# Four-edge box-in-box overlay estimator and its noise

## Result

A box-in-box mark combines an inner box printed in resist with an outer frame etched into silicon in an earlier step. Along the $x$ axis the mark offers four edges, two of the frame and two of the box. Their measured positions, numbered from left to right, are

- $x_1$: left edge of the frame,
- $x_2$: left edge of the box,
- $x_3$: right edge of the box,
- $x_4$: right edge of the frame.

The overlay $\Delta$ is the position of the box centre minus the position of the frame centre. It is positive when the resist layer is displaced towards $+x$. Its four-edge estimate is

$$
\hat\Delta=\frac{x_2+x_3}{2}-\frac{x_1+x_4}{2}.
$$

Let every edge reading carry an independent random error of standard deviation $\sigma$. Under the premises listed below, the following statements hold.

1. **No linewidth error.** The mean of $\hat\Delta$ is $\Delta$, whatever the linewidth biases of the box and of the frame.
2. **Noise.** The standard deviation of $\hat\Delta$ is $\sigma$, the same as that of a single edge reading.
3. **Uniqueness.** If the two linewidth biases are unknown, $\hat\Delta$ is the one linear estimate whose mean is $\Delta$ for all their values.
4. **Known widths do not help.** If the two widths are known, other linear unbiased estimates exist, and each of them has a larger standard deviation than $\hat\Delta$.

The same statements hold along $y$ with the four edges that cross the $y$ axis, because the proof uses one coordinate at a time.

## Premises and conventions

**Geometry.** The designs of box and frame share one centre. The design distance between the two frame edges is $D_F$, and that between the two box edges is $D_B$. The actual centres, in the coordinate of the measuring tool, are $c_F$ and $c_B$, so that $\Delta=c_B-c_F$. The origin of this coordinate is arbitrary.

**Linewidth bias.** Exposure, development and etching change the distance between the edges of a pair by $b_F$ for the frame and by $b_B$ for the box. The two edges of a pair move by equal amounts in opposite directions. Each therefore moves by half the bias, outwards when the bias is positive. The actual edge positions are then

$$
\begin{aligned}
X_1&=c_F-\tfrac12(D_F+b_F), & X_4&=c_F+\tfrac12(D_F+b_F),\\
X_2&=c_B-\tfrac12(D_B+b_B), & X_3&=c_B+\tfrac12(D_B+b_B).
\end{aligned}
$$

**Reading errors.** The tool reports $x_k=X_k+e_k$. Each error $e_k$ has mean zero and variance $\sigma^2$, and the four errors are independent. With angle brackets for the mean over repeated readings of the same mark,

$$
\langle e_k\rangle=0,\qquad \langle e_je_k\rangle=\sigma^2\ \text{for } j=k,\qquad \langle e_je_k\rangle=0\ \text{for } j\neq k .
$$

No shape of the error distribution is assumed. The word noise means the standard deviation over such repeated readings.

**Vector notation.** The four readings form the vector $\mathbf x=(x_1,x_2,x_3,x_4)$, and the estimate is a scalar product with a weight vector:

$$
\hat\Delta=\mathbf w\cdot\mathbf x,\qquad \mathbf w=\tfrac12(-1,\,1,\,1,\,-1).
$$

## Proof

### Step 1: the linewidth biases cancel

Adding the two box edges removes the box width, and adding the two frame edges removes the frame width:

$$
\frac{X_2+X_3}{2}=c_B,\qquad \frac{X_1+X_4}{2}=c_F .
$$

Inserting $x_k=X_k+e_k$ in the estimate gives

$$
\hat\Delta=c_B-c_F+\varepsilon=\Delta+\varepsilon,\qquad
\varepsilon=\tfrac12\,(e_2+e_3-e_1-e_4).
$$

Neither $b_F$ nor $b_B$ appears. Since each $e_k$ has mean zero, $\langle\varepsilon\rangle=0$ and $\langle\hat\Delta\rangle=\Delta$. This proves statement 1. The cancellation takes place within each pair, so the two biases may differ in size and in sign.

### Step 2: the noise equals that of one edge

The square of the random error is

$$
\varepsilon^2=\tfrac14\left(e_1^2+e_2^2+e_3^2+e_4^2\right)
+\tfrac12\left(e_1e_4+e_2e_3-e_1e_2-e_1e_3-e_2e_4-e_3e_4\right).
$$

In the mean, each of the six products vanishes and each of the four squares gives $\sigma^2$. Hence

$$
\langle\varepsilon^2\rangle=\tfrac14\cdot4\sigma^2=\sigma^2 ,
$$

which proves statement 2. The same result follows in two stages. Each centre is the mean of two independent readings and has variance $\sigma^2/2$. The difference of two independent centres has the sum of their variances, which is $\sigma^2$.

In vector form the variance is $\sigma^2\,\mathbf w\cdot\mathbf w$, and $\mathbf w$ has unit length. The averaging within pairs and the subtraction between pairs thus compensate each other.

### Step 3: uniqueness for unknown widths

A general linear estimate has four weights $a_k$ and a constant $a_0$. Its mean is

$$
\begin{aligned}
\Big\langle a_0+\sum_k a_kx_k\Big\rangle
={}&a_0+(a_1+a_4)\,c_F+(a_2+a_3)\,c_B\\
&+\tfrac12(a_4-a_1)(D_F+b_F)+\tfrac12(a_3-a_2)(D_B+b_B).
\end{aligned}
$$

This must equal $c_B-c_F$ for all values of $c_F$, $c_B$, $b_F$ and $b_B$. Two linear functions that agree for all values of their variables have equal coefficients, so

$$
a_1+a_4=-1,\qquad a_2+a_3=1,\qquad a_4=a_1,\qquad a_3=a_2 .
$$

The solution is $a_1=a_4=-\tfrac12$ and $a_2=a_3=\tfrac12$. The width terms then vanish, and the remaining constant must be $a_0=0$. These are the weights of $\hat\Delta$, which proves statement 3.

### Step 4: known widths leave the minimum unchanged

Let the actual widths $D_F+b_F$ and $D_B+b_B$ now be known. The conditions $a_4=a_1$ and $a_3=a_2$ are no longer needed, because a constant can subtract the width terms. The two conditions on the sums remain. Their general solution has two free numbers $p$ and $q$:

$$
a_1=-\tfrac12-p,\quad a_4=-\tfrac12+p,\quad a_2=\tfrac12-q,\quad a_3=\tfrac12+q .
$$

The mean of $\sum_k a_kx_k$ is then $\Delta+p\,(D_F+b_F)+q\,(D_B+b_B)$, and the constant

$$
a_0=-p\,(D_F+b_F)-q\,(D_B+b_B)
$$

makes the estimate unbiased. A constant carries no noise. The variance is therefore

$$
\sigma^2\sum_k a_k^2=\sigma^2\left(1+2p^2+2q^2\right).
$$

It has its minimum $\sigma^2$ at $p=q=0$, where the weights are those of $\hat\Delta$ and the constant is zero. Every other choice of $p$ and $q$ gives a larger variance. This proves statement 4.

## Consequences

### Comparison with a single gap

The gap between the left edges has the design value $(D_F-D_B)/2$. Its excess over this value is an overlay estimate from two edges:

$$
\hat\Delta_L=x_2-x_1-\tfrac12(D_F-D_B).
$$

The right gap shrinks when the box moves towards $+x$, and the corresponding estimate is

$$
\hat\Delta_R=\tfrac12(D_F-D_B)-(x_4-x_3).
$$

Inserting the edge positions gives the means

$$
\langle\hat\Delta_L\rangle=\Delta+\tfrac12(b_F-b_B),\qquad
\langle\hat\Delta_R\rangle=\Delta-\tfrac12(b_F-b_B).
$$

Each single-gap estimate contains half the difference of the two linewidth biases. Each is a difference of two independent readings, so its variance is $2\sigma^2$ and its noise is $\sqrt2\,\sigma$.

The half-sum of the two is the four-edge estimate:

$$
\tfrac12\left(\hat\Delta_L+\hat\Delta_R\right)=\tfrac12\left(x_2-x_1-x_4+x_3\right)=\hat\Delta .
$$

The opposite bias terms cancel in this sum. The two gaps share no edge, so their errors are independent and the variance is $\tfrac14(2\sigma^2+2\sigma^2)=\sigma^2$, in agreement with step 2.

### Edge displacements that do not cancel

Let each edge be displaced by an additional amount $d_k$, for instance through unequal side walls. The estimate then shifts by

$$
\mathbf w\cdot\mathbf d=\tfrac12\,(d_2+d_3-d_1-d_4).
$$

The vectors

$$
\mathbf u_0=\tfrac12(1,1,1,1),\qquad
\mathbf u_F=\tfrac{1}{\sqrt2}(-1,0,0,1),\qquad
\mathbf u_B=\tfrac{1}{\sqrt2}(0,-1,1,0)
$$

describe a common displacement of the mark, a change of the frame width and a change of the box width. Together with $\mathbf w$ they form an orthonormal basis of the four-dimensional space of edge displacements. Any $\mathbf d$ is a sum of these four parts, and the part along $\mathbf w$ is what shifts the estimate.

A displacement $\delta$ of one edge alone has such a part. It shifts the estimate by $\delta/2$ if the edge belongs to the box and by $-\delta/2$ if it belongs to the frame. Linewidth bias cancels because its displacements are equal and opposite within a pair. An unequal displacement of the two edges leaves half of its sum over the pair.

### Unequal and correlated errors

Let the independence of the errors now be relaxed. The box edges have standard deviation $\sigma_B$ and mutual correlation coefficient $\rho_B$. The frame edges have $\sigma_F$ and $\rho_F$. Errors of the box remain uncorrelated with those of the frame. The variance of the box centre is

$$
\tfrac14\left(\sigma_B^2+\sigma_B^2+2\rho_B\sigma_B^2\right)=\tfrac12\sigma_B^2(1+\rho_B),
$$

and the frame centre follows by exchange of the subscripts. The overlay variance is their sum:

$$
\langle\varepsilon^2\rangle=\tfrac12\left[\sigma_B^2(1+\rho_B)+\sigma_F^2(1+\rho_F)\right].
$$

For $\sigma_B=\sigma_F=\sigma$ and $\rho_B=\rho_F=0$ this returns $\sigma^2$. With equal standard deviations and a common coefficient $\rho$, the variance is $\sigma^2(1+\rho)$. It vanishes at $\rho=-1$, where the errors change the widths alone, and reaches $2\sigma^2$ at $\rho=1$, where they move each pair as a whole.

A random displacement common to all four edges, such as a stage shift between repeated readings, adds nothing to either formula, because the components of $\mathbf w$ sum to zero.

### Error of the length scale

Let the tool report $x_k'=(1+m)x_k+t$, with a relative scale error $m$ and an offset $t$. The weights sum to zero, so $t$ drops out and

$$
\hat\Delta'=(1+m)\,\hat\Delta .
$$

The scale error thus multiplies the overlay itself. In the single-gap estimate it multiplies the whole gap, and the reported value changes by $m\,(x_2-x_1)$.

### Repeated readings

The mean of $N$ readings of the same mark with independent errors has variance $N\sigma^2/N^2$. Its noise is

$$
\sigma_N=\frac{\sigma}{\sqrt N}.
$$

A shift $\mathbf w\cdot\mathbf d$ that is the same in every reading stays in the mean unchanged.

## Numerical illustration

A resist box of design width $D_B=$ 10000 nm lies in an etched silicon frame of design width $D_F=$ 20000 nm. The edge noise is assumed to be $\sigma=$ 2 nm for all four edges, with independent errors. One made-up reading of the mark gives these positions:

| Edge | Position (nm) |
|---|---|
| $x_1$, frame left | 1017 |
| $x_2$, box left | 6081 |
| $x_3$, box right | 16024 |
| $x_4$, frame right | 21064 |

**Centres and overlay.** The box centre lies at 11052.5 nm and the frame centre at 11040.5 nm. Their difference is the overlay estimate,

$\hat\Delta=$ 12.0 nm, with a noise of 2 nm.

The positive sign means that the resist box is displaced towards $+x$ relative to the frame.

**Widths.** The measured frame width differs from its design value by 47.0 nm, and the measured box width differs from its own by -57.0 nm. Each of these differences has a noise of $\sqrt2\,\sigma=$ 2.83 nm.

**Single gaps.** The left gap alone gives $\hat\Delta_L=$ 64.0 nm, and the right gap alone gives $\hat\Delta_R=$ -40.0 nm. They disagree even in sign. Half the difference of the two measured width changes is 52.0 nm. Subtracting it from $\hat\Delta_L$, or adding it to $\hat\Delta_R$, returns the four-edge value of 12.0 nm.

The lines of the two single gaps have opposite slopes and cross on the flat line of the four-edge estimate, where the two linewidth biases are equal. Plotted are the means of the three estimates against $b_F-b_B$, with the overlay held at $\Delta=$ 12.0 nm. At the measured difference of the width changes, 104.0 nm, the lines pass through the three values obtained from the reading.

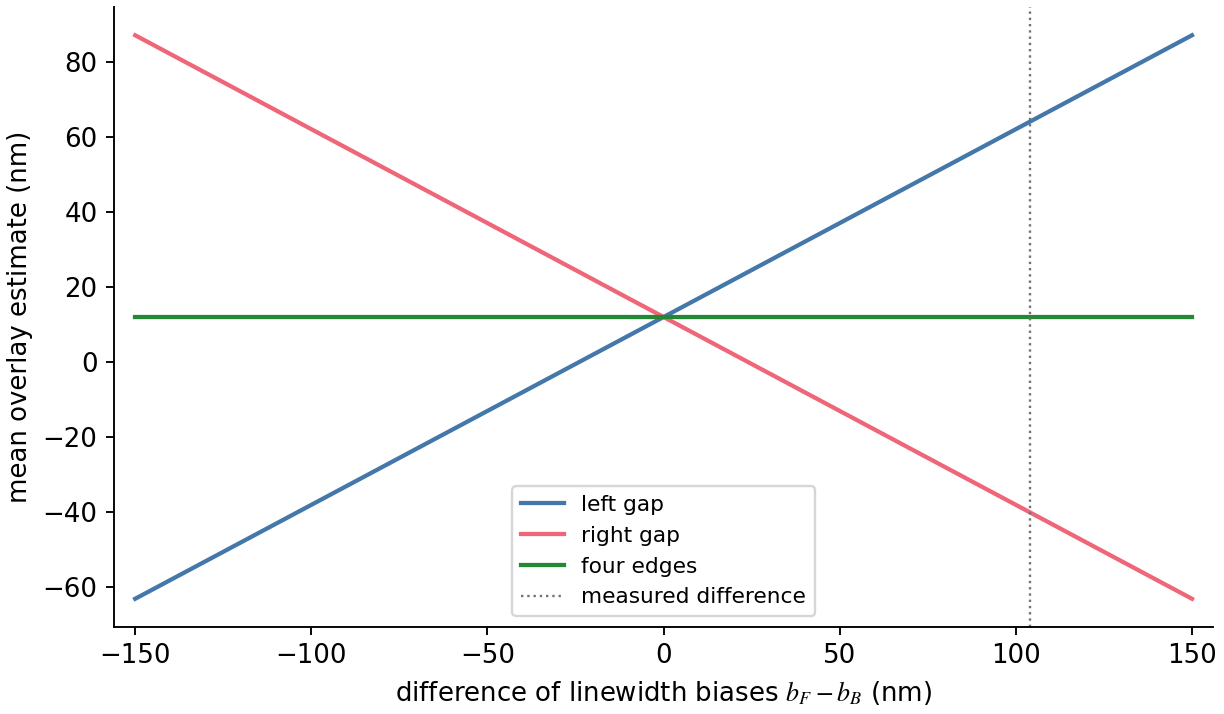

**Scale error.** For an assumed relative scale error $m=$ 0.001, the four-edge result changes by 0.0120 nm. The left-gap result changes by 5.06 nm.

**Averaging.** The mean of 16 such readings with independent errors has a noise of 0.500 nm.